# Herring's criterion and band sticking on the zone faces of Pnma

## Conventions and the claim

I take a one-electron Hamiltonian $H$ that commutes with a space group and with time reversal $T$, and whose eigenspaces at each wave vector $\mathbf k$ are finite-dimensional. $T$ is antiunitary, commutes with every spatial operation and has $T^2=\eta$, where $\eta=+1$ without spin and $\eta=-1$ for spin 1/2. With spin I use the double group, so a rotation by $2\pi$ acts as $\eta$ in both cases. A star denotes complex conjugation and $\top$ transposition.

The operation $\{R|\mathbf t\}$ sends $\mathbf r$ to $R\mathbf r+\mathbf t$ and carries the wave function along, so a lattice translation $\{E|\mathbf L\}$ multiplies a Bloch state by $e^{-i\mathbf k\cdot\mathbf L}$. With $\mathbf G$ a reciprocal lattice vector, the little group $\mathcal G_k$ consists of the operations $u$ with $R\mathbf k=\mathbf k+\mathbf G$. The reversing set $\mathcal G_k^-$ consists of the operations $g$ with $R\mathbf k=-\mathbf k+\mathbf G$. I assume it is not empty, so it is a coset of $\mathcal G_k$. Sums over either set run over $n$ representatives, one for each $R$, with one of the two spin matrices chosen.

Each $A=Tg$ is antiunitary and maps the states at $\mathbf k$ to states at $\mathbf k$, and $A^2=\eta g^2$ acts as an element of $\mathcal G_k$. I call a subspace a *multiplet* if it is invariant under all $u$ and $A$ and contains no smaller nonzero subspace of this kind. The orthogonal complement of an invariant subspace is invariant, so every eigenspace is a direct sum of multiplets. The dimension $N$ of a multiplet is the degeneracy that symmetry enforces.

Let $D$ be an irreducible unitary representation of $\mathcal G_k$ contained in a multiplet, with dimension $d$ and character $\chi$. Herring's sum is

$$W=\frac{\eta}{n}\sum_{g\in\mathcal G_k^-}\chi(g^2)=\frac1n\sum_A\chi(A^2).\tag{1}$$

It does not depend on the representatives. The sign of a spin matrix drops out of the square, and replacing $g$ by $\{E|\mathbf L\}g$ multiplies $g^2$ by $e^{-i\mathbf k\cdot(\mathbf L+R\mathbf L)}=1$.

My first claim is the criterion:

| $W$ | Content of the multiplet | $N$ |
|---|---|---|
| $+1$ | $D$ once | $d$ |
| $-1$ | $D$ twice | $2d$ |
| $0$ | $D$ and an inequivalent $D'$ | $2d$ |

My second claim is that a twofold screw axis along $z$, in a primitive orthorhombic lattice, makes every eigenspace on the face $k_z=\pi/c$ even-dimensional, with or without spin.

### The group

My model crystal is of the orthorhombic SnSe type, which here means the space group Pnma and no other property of the material. The periods are $a,b,c$, and I write $(\theta_x,\theta_y,\theta_z)=(k_xa,k_yb,k_zc)$ and $p_j=e^{-i\theta_j}$. The face normal to axis $j$ has $p_j=-1$. With translations in units of the periods, the eight representatives are the identity $E$, the inversion $P$ at the origin, the screws

$$S_x=\{C_{2x}|\tfrac12,\tfrac12,\tfrac12\},\quad S_y=\{C_{2y}|0,\tfrac12,0\},\quad S_z=\{C_{2z}|\tfrac12,0,\tfrac12\},$$

and the reflections $M_j=S_jP$, which have the same translation parts $\mathbf t_j$ as the screws. On spin, $S_j$ and $M_j$ act as $-i\sigma_j$ and $P$ acts as 1.

In $\{R|\mathbf t\}^2=\{R^2|\mathbf t+R\mathbf t\}$ a screw keeps twice the part of $\mathbf t$ along its axis, and a reflection keeps twice the part in its plane. On states at $\mathbf k$ this gives

$$S_j^2=\eta p_j,\qquad M_j^2=\eta q_j,\qquad (q_x,q_y,q_z)=(p_yp_z,\,1,\,p_x).\tag{2}$$

Multiplying by $T^2=\eta$, I get

$$T^2=(TP)^2=\eta,\qquad (TS_j)^2=p_j,\qquad (TM_j)^2=q_j.\tag{3}$$

The sign of $T^2$ has cancelled the sign of the $2\pi$ rotation in the last two relations. In particular $(TS_z)^2=e^{-ik_zc}$ for both values of $\eta$, and the offset of the screw axis from the origin does not enter.

I also need the order of two reflections. The products $\{R|\mathbf t\}\{R'|\mathbf t'\}$ and $\{R'|\mathbf t'\}\{R|\mathbf t\}$ differ by the translation $(R-1)\mathbf t'-(R'-1)\mathbf t$, and different Pauli matrices anticommute. Hence

$$\begin{aligned}M_yM_z&=\eta\,M_zM_y,\\ M_xM_z&=\eta\,\{E|{-1},0,1\}\,M_zM_x,\\ M_xM_y&=\eta\,\{E|0,1,0\}\,M_yM_x.\end{aligned}\tag{4}$$

On a line along one axis, with the other two $\theta$ equal to 0 or $\pi$, two reflections lie in $\mathcal G_k$. By (4) they commute up to a sign $\kappa$, which is $\eta$, $\eta p_xp_z$ and $\eta p_y$ for lines along $x$, $y$ and $z$ respectively.

## Route 1: construct the partner states and use orthogonality

### The partner representation

I fix one antiunitary element $A_0$. Inside a multiplet I choose orthonormal states, written as a row $\psi=(\psi_1,\dots,\psi_d)$, with $u\psi=\psi D(u)$. The rows $\psi$ and $A_0\psi$ together span an invariant space, which is therefore the whole multiplet. From $uA_0=A_0(A_0^{-1}uA_0)$ and the antilinearity of $A_0$, the row $A_0\psi$ transforms by

$$D'(u)=D(A_0^{-1}uA_0)^*.\tag{5}$$

The products $A_0u$ run through the antiunitary representatives, and $(A_0u)^2=A_0^2\,(A_0^{-1}uA_0)\,u$. Thus (1) becomes

$$nW=\operatorname{tr}\Big[D(A_0^2)\sum_uD'(u)^*D(u)\Big].\tag{6}$$

The orthogonality theorem for irreducible unitary representations applies to the sum over representatives, because $D$ and $D'$ assign the same phases to translations and to the $2\pi$ rotation, and these phases cancel in each term. It makes the sum in (6) vanish if $D'$ is inequivalent to $D$. For a single representation it reads $\sum_uD_{ij}^*D_{lm}=(n/d)\delta_{il}\delta_{jm}$, or, for any matrix $Y$,

$$\sum_uD(u)^*\,Y\,D(u)=\frac nd\,Y^\top.\tag{7}$$

If $D'$ is inequivalent to $D$, I therefore have $W=0$. States of inequivalent representations are orthogonal, so $N=2d$, which is the third row of the criterion.

### The equivalent case

Otherwise $D'(u)=B^\dagger D(u)B$ for some unitary $B$. Applying (5) twice gives

$$D(A_0^2)^\dagger D(u)D(A_0^2)=(BB^*)^\dagger D(u)(BB^*).$$

By Schur's lemma the two conjugating matrices agree up to a phase $\xi$:

$$BB^*=\xi\,D(A_0^2).\tag{8}$$

To find $\xi$ I put $u=A_0^2$ in (5), which gives $D(A_0^2)^*=B^\dagger D(A_0^2)B$. The complex conjugate of (8) then becomes $B^*B=(\xi^*/\xi)B^*B$. So $\xi$ is real and equals $\pm1$.

Now I use (7) with $Y=B^*$:

$$\sum_uD'(u)^*D(u)=B^\top\sum_uD(u)^*B^*D(u)=\frac nd\,B^\top B^\dagger=\frac nd\,\xi\,D(A_0^2)^\dagger.$$

The trace in (6) is then that of $(n/d)\xi$ times the $d$-dimensional unit matrix, and $W=\xi$.

It remains to connect this sign with the degeneracy. The row $\phi=(A_0\psi)B^\dagger$ transforms by $D$ itself. From (8) and $B^*B^\top=1$,

$$A_0\psi=\phi B,\qquad A_0\phi=\psi D(A_0^2)B^\top=\xi\,\psi B.\tag{9}$$

For $\xi=+1$, each of the rows $\psi+\phi$ and $i(\psi-\phi)$ is mapped by $A_0$ to itself times $B$. At least one of them is nonzero, and since $D$ is irreducible it spans a $d$-dimensional invariant space. The multiplet is minimal, so $N=d$.

For $\xi=-1$, I look at the overlaps. Schur's lemma gives $\langle\psi_i|\phi_j\rangle=\gamma\delta_{ij}$. Antiunitarity makes $\langle A_0\psi_i|A_0\phi_j\rangle$ equal to $\gamma^*\delta_{ij}$, while (9) makes it $\xi\gamma^*\delta_{ij}$. Hence $\gamma=0$, the two copies of $D$ are orthogonal, and $N=2d$. This completes the criterion.

### The faces

I first keep the subgroup generated by the translations and $S_z$. On the face $k_z=\pi/c$ the screw sends $\mathbf k$ to $(-k_x,-k_y,k_z)=-\mathbf k+(0,0,2\pi/c)$, so it belongs to the reversing set at every point of the face.

If $2\mathbf k$ is not a reciprocal lattice vector, then $n=d=1$, and (1) has the single term $W=(TS_z)^2=-1$. At the remaining points both $E$ and $S_z$ preserve and reverse $\mathbf k$. There $n=2$, $d=1$ and $W=(\eta-1)/2$, which is 0 or $-1$. In each case $N=2$, so every eigenspace on the face is even-dimensional. The same argument with $S_x$ and $S_y$ covers the other faces of Pnma.

Next I use the full group. At a general point of the zone, $n=1$ and the reversing representative is $P$, so $W=\eta$. Multiplets there are single without spin and double with spin. At a general point of a plane $p_j=\pm1$, the little group has representatives $E,M_j$, and its representations are one-dimensional, labelled by the two eigenvalues of $M_j$. The reversing representatives are $P,S_j$, so

$$W=\frac{\eta+p_j}{2}.\tag{10}$$

Without spin, $W$ goes from $+1$ on the central plane to $0$ on the face, where two bands of opposite $M_j$ eigenvalue stick together. With spin, $W$ goes from $0$ to $-1$. The multiplet remains twofold, but on the face its two states have the same $M_j$ eigenvalue.

### The lines on the faces

On a line along axis $j$, with $l,m$ the other two axes, $n=4$ and the little group is generated by $M_l$, $M_m$ and the translations. The squares of both reflections are scalars. If $\kappa=+1$ they have a common eigenvector and $d=1$. If $\kappa=-1$, an eigenvector of $M_l$ and its image under $M_m$ have opposite eigenvalues and span an irreducible plane, so $d=2$.

The reversing representatives are $P,S_l,S_m,M_j$, and (3) gives

$$W=\frac d4\,\Sigma,\qquad \Sigma=\eta+p_l+p_m+q_j.\tag{11}$$

With $0<\theta<\pi$, the nine lines on the zone boundary fall into three classes:

| Class | $(\theta_x,\theta_y,\theta_z)$ | $\kappa$ | $\Sigma$ | $d,W,N$ without spin | $d,W,N$ with spin |
|---|---|---|---|---|---|
| I | $(\theta,\pi,0)$, $(\theta,0,\pi)$, $(\theta,\pi,\pi)$, $(\pi,\theta,\pi)$, $(\pi,0,\theta)$ | $\eta$ | $\eta-1$ | $1,0,2$ | $2,-1,4$ |
| II | $(0,\theta,\pi)$, $(\pi,\theta,0)$, $(0,\pi,\theta)$ | $-\eta$ | $\eta+1$ | $2,+1,2$ | $1,0,2$ |
| III | $(\pi,\pi,\theta)$ | $-\eta$ | $\eta-3$ | $2,-1,4$ | $1,-1,2$ |

The value $W=+1$ in class II is consistent with sticking, because the spatial operations already give $d=2$ there.

## Route 2: count the operators that symmetry allows

### The algebra of a multiplet

Here I start from a whole multiplet of dimension $N$ and ask which operators on it commute with the symmetry. Let $\mathcal C$ be the complex algebra of operators that commute with all $u$, and call its complex dimension $m$. Let $\mathcal Q$ be the subset that also commutes with all $A$. It is a real algebra, since multiplication by $i$ does not commute with an antiunitary operator. Both algebras are closed under taking adjoints.

For any one $A$, the map $Q\mapsto AQA^{-1}$ is antilinear and sends $\mathcal C$ to itself. Its square is the identity on $\mathcal C$, because $A^2$ acts as an element of $\mathcal G_k$. Its fixed points form $\mathcal Q$, and the elements that change sign form $i\mathcal Q$. Therefore

$$\mathcal C=\mathcal Q\oplus i\mathcal Q,\qquad \dim_{\mathbb R}\mathcal Q=m.\tag{12}$$

The eigenspaces of a Hermitian element of $\mathcal Q$ are invariant under all $u$ and $A$. A multiplet has no smaller invariant subspace, so such an element is a real multiple of the unit matrix. In physical terms, a perturbation that respects the symmetry can shift a multiplet but cannot split it.

For nonzero $Q\in\mathcal Q$, the product $Q^\dagger Q$ is then a positive multiple of the unit matrix, and $Q$ has an inverse in $\mathcal Q$. So $\mathcal Q$ is a finite-dimensional associative real division algebra. By Frobenius' theorem it is the real numbers, the complex numbers or the quaternions, with $m=1$, 2 or 4.

By (12), $\mathcal C$ is the complexification of $\mathcal Q$: it is $\mathbb C$, $\mathbb C\oplus\mathbb C$ or the full algebra of $2\times2$ complex matrices. The commuting algebra of a unitary representation has one full matrix block for each inequivalent irreducible constituent, and the size of the block is the multiplicity. The multiplet therefore contains one irreducible representation for $m=1$, two inequivalent ones for $m=2$, and two copies of one for $m=4$.

### The count

I now count the allowed Hermitian operators a second time, as the trace of a projector. On the real vector space of Hermitian $N\times N$ matrices I define

$$\Pi(Q)=\frac1{2n}\Big[\sum_u uQu^{-1}+\sum_A AQA^{-1}\Big].$$

Translations and the $2\pi$ rotation act as phases and drop out of these conjugations, so the $2n$ maps represent a finite group. Their average $\Pi$ projects onto the Hermitian elements of $\mathcal Q$. These form a line, so $\operatorname{tr}\Pi=1$.

The trace of a real linear map equals the trace of its complex-linear extension, which here acts on all $N\times N$ matrices. I evaluate it on the matrix units $e_{ij}$, and write $X$ for the character of $\mathcal G_k$ on the multiplet.

A unitary element with matrix $U$ acts as $Q\mapsto UQU^\dagger$. The coefficient of $e_{ij}$ in the image of $e_{ij}$ is $U_{ii}U_{jj}^*$, so the trace is $|X(u)|^2$. The average over the $u$ alone projects onto $\mathcal C$, and hence $\sum_u|X(u)|^2=nm$.

An antiunitary element acts on a column of coefficients as $v\mapsto Uv^*$ with $U$ unitary, so $A^2$ has the matrix $UU^*$. On Hermitian matrices it acts as $Q\mapsto UQ^*U^\dagger=UQ^\top U^\dagger$, and the last form is complex-linear. The coefficient of $e_{ij}$ in the image of $e_{ij}$ is now $U_{ij}U_{ji}^*$. The trace is $\operatorname{tr}(UU^*)=X(A^2)$.

Adding the two halves gives

$$1=\frac{m+w}{2},\qquad w=\frac1n\sum_AX(A^2).\tag{13}$$

Thus $w=2-m$, and $w$ is the sum of the quantities (1) over the constituents of the multiplet.

- For $m=1$ there is one constituent, so $N=d$ and $W=w=+1$.
- For $m=4$ there are two equal constituents, so $N=2d$ and $2W=w=-2$, which gives $W=-1$.
- For $m=2$ there are two inequivalent constituents, and $W+W'=w=0$.

In the last case every $A$ exchanges the two constituent subspaces, since otherwise each would be invariant by itself. They thus have equal dimension, and $N=2d$. Because $A$ is antiunitary and commutes with $A^2$, I have $\chi'(A^2)=\chi(A^2)^*$ and so $W'=W^*$. The inverses $A^{-1}$ are also a set of representatives, and $\chi(A^{-2})=\chi(A^2)^*$, so $W$ is real. Hence $W=W'=0$.

The three cases are exhaustive and give three different values of $W$. The value of $W$ therefore determines the case, and I have the criterion again.

### The faces without characters

The operator $\Theta=TS_z$ sends $(k_x,k_y,k_z)$ to $(k_x,k_y,-k_z)$. On the face $k_z=\pi/c$ this is the same wave vector up to $\mathbf G$, so $\Theta$ maps each eigenspace to itself. Let that space have dimension $r$, and let $\Theta$ act as $v\mapsto Uv^*$. By (3), $UU^*=e^{-ik_zc}=-1$. Taking determinants,

$$|\det U|^2=(-1)^r.\tag{14}$$

The left side is positive, so $r$ is even, at every point of the face and for both values of $\eta$. The same reasoning applies to any space preserved by an antiunitary operator whose square is $-1$.

To identify the partners, I take $M_j\psi=\mu\psi$ on a plane $p_j=\pm1$. The definitions give $M_jP=\{E|2\mathbf t_j\}PM_j$, and the translation $2\mathbf t_j$ acts at $\mathbf k$ as $q_jp_j$. By (2), $\mu^2=\eta q_j$, so $\mu^*=\mu/(\eta q_j)$. The state $TP\psi$ lies at $\mathbf k$, and

$$M_j\,(TP\psi)=q_jp_j\,\mu^*\,(TP\psi)=\eta p_j\,\mu\,(TP\psi).\tag{15}$$

On a face the partner has eigenvalue $-\mu$ without spin and $+\mu$ with spin, as (10) requires.

### The lines without characters

Every $A$ is $TP$ times an element of $\mathcal G_k$. On a line it is therefore enough to close a space under $TP$ and the two reflections.

If $\kappa=+1$, a common eigenvector of the reflections and its image under $TP$ span an invariant space. Its dimension is even by (14), so $N=2$. This covers class I without spin and classes II and III with spin.

In class I with spin, $\kappa=-1$, and I choose a reflection $M_l$ with $p_l=-1$. By (15), $TP$ preserves each eigenspace of $M_l$. Its square is $-1$, so it pairs the states within that eigenspace. The other reflection carries such a pair to a pair with the opposite eigenvalue, and $N=4$.

In class III without spin, both $TP$ and $M_y$ reverse the eigenvalue of $M_x$. Their product $TS_y$ preserves it and has square $-1$. It pairs the states within an eigenspace of $M_x$, and $M_y$ supplies a second pair, so $N=4$.

In class II without spin, one reflection has $p_l=+1$. Then $TP$ preserves its eigenspaces and has square $+1$. For an eigenvector $\psi$, one of $\psi+TP\psi$ and $i(\psi-TP\psi)$ is nonzero and is fixed by $TP$. That vector and its image under the other reflection span an invariant plane, so $N=2$. All the degeneracies in the table of lines are recovered.

## A check on a four-site model

I put one even orbital on each of the sites $(0,0,0)$, $(\frac12,0,\frac12)$, $(0,\frac12,0)$ and $(\frac12,\frac12,\frac12)$. Pauli matrices $\tau$ act on the label that distinguishes sites shifted by $(\frac12,0,\frac12)$, and Pauli matrices $\nu$ on the label for the shift $(0,\frac12,0)$. With Bloch phases taken at the site positions, $S_z$ and $S_y$ act, up to overall phases, as $\tau_x\sigma_z$ and $\nu_x\sigma_y$. $P$ acts as 1, and $T$ as $i\sigma_y$ times complex conjugation.

Writing $c_j=\cos(\theta_j/2)$ and $s_j=\sin(\theta_j/2)$, I take

$$\begin{aligned}H(\mathbf k)={}&h_1c_xc_z\,\tau_x+h_2c_y\,\nu_x+h_3c_xs_ys_z\,\tau_y\nu_y\\&+\lambda\big[s_xs_yc_z\,\tau_y\nu_x\sigma_x+s_xs_z\,\tau_y\nu_z\sigma_z+c_xs_ys_z\,(\tau_y\nu_x\sigma_z+\tau_x\nu_y\sigma_y)\big].\end{aligned}$$

Under each generator, the matrix in every term changes sign in the same way as its coefficient, so the model has the symmetry Pnma and $T$. The spinless model is the first line, as a $4\times4$ matrix.

In an arbitrary energy unit I assume $h_1$ = 1, $h_2$ = 0.7, $h_3$ = 0.4 and a spin–orbit strength $\lambda$ = 0.2. I diagonalise at $\theta$ = 1 and order the energies as $\varepsilon_1\le\varepsilon_2\le\dots$. The resulting spacings belong to this model and are not properties of SnSe.

| Point | Kind | $\varepsilon_2-\varepsilon_1$, no spin | $\varepsilon_3-\varepsilon_1$, no spin | $\varepsilon_3-\varepsilon_1$, spin |
|---|---|---|---|---|
| $(\theta,\theta,\theta)$ | interior | 1.211 | 1.562 | 1.208 |
| $(\theta,\theta,\pi)$ | face | 0 | 1.274 | 0.159 |
| $(\theta,0,\pi)$ | I | 0 | 1.400 | 0 |
| $(\pi,\theta,\pi)$ | I | 0 | 1.229 | 0 |
| $(0,\theta,\pi)$ | II | 0 | 1.287 | 0.181 |
| $(\pi,\pi,\theta)$ | III | 0 | 0 | 0.192 |

The lowest two spinless bands are separate at the interior point and meet at each boundary point. The spacing $\varepsilon_3-\varepsilon_1$ vanishes in class III without spin and in class I with spin, which are the cases with $N=4$.

The two lowest spinless bands merge on reaching the face $k_z=\pi/c$ and stay together along it. I plot the lower half of the spectrum, with the parameters above and $\theta$ = 1, on straight segments from $(\theta,\theta,0)$ at $\ell=0$ through $(\theta,\theta,\pi)$ at $\ell=1$ to the class I point $(\theta,0,\pi)$ at $\ell=2$. With spin and $\lambda$ = 0.2, each curve is already a doublet, and the two doublets remain apart on the face until they join into a fourfold level at the class I point.

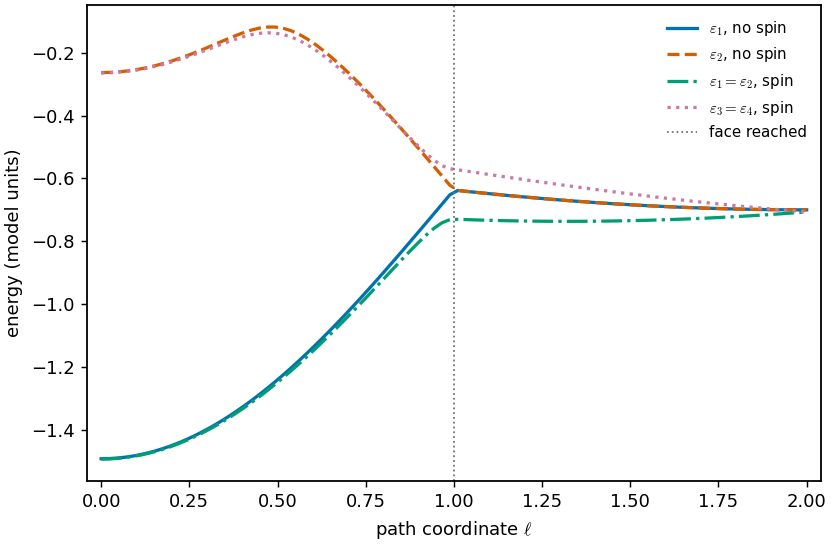

To isolate the role of the screw, I add a site energy $\delta\,\tau_z$ to the spinless model, with an assumed $\delta$ = 0.1. This term breaks $S_z$ and keeps $S_y$, $P$ and $T$. The lowest pair at $(\theta,\theta,\pi)$ splits by 0.193, while the pair at $(\theta,\pi,\theta)$ stays degenerate.

## What each route assumes

**Both routes** assume a linear Hermitian one-electron Hamiltonian with lattice periodicity and finite-dimensional eigenspaces at each $\mathbf k$. Spatial operations act unitarily, and $T$ is an antiunitary symmetry that commutes with them. The independence of the sticking from spin rests on $T^2$ and the $2\pi$ rotation having the same sign $\eta$. The primitive orthorhombic lattice makes $(0,0,2\pi/c)$ a reciprocal lattice vector, so that $TS_z$ fixes the whole face. Neither route constrains the energies of different multiplets, so $N$ is a lower bound on the degeneracy of an energy level.

**Route 1** starts from one irreducible representation of the little group. It uses Schur's lemma and the orthogonality theorem, the latter on a finite set of representatives whose translation phases cancel. It constructs the partner states in (9) and identifies $W$ with the sign in (8). To turn $W$ into a degeneracy it needs the dimension $d$, which I obtained from the commutation signs (4).

**Route 2** starts from a minimal invariant space of the unitary and antiunitary operations together. It uses complete reducibility, the block form of a commuting algebra (where Schur's lemma enters), Frobenius' theorem, and the equality of a projector's trace and rank. It uses neither the matrix $B$ nor the orthogonality relation (7). Its proof of sticking, equation (14), needs less than the criterion does: $H$ must commute with the lattice translations and with the product $TS_z$. The even degeneracy on $k_z=\pi/c$ therefore survives a perturbation that breaks $T$ and $S_z$ separately but keeps the translations and that product.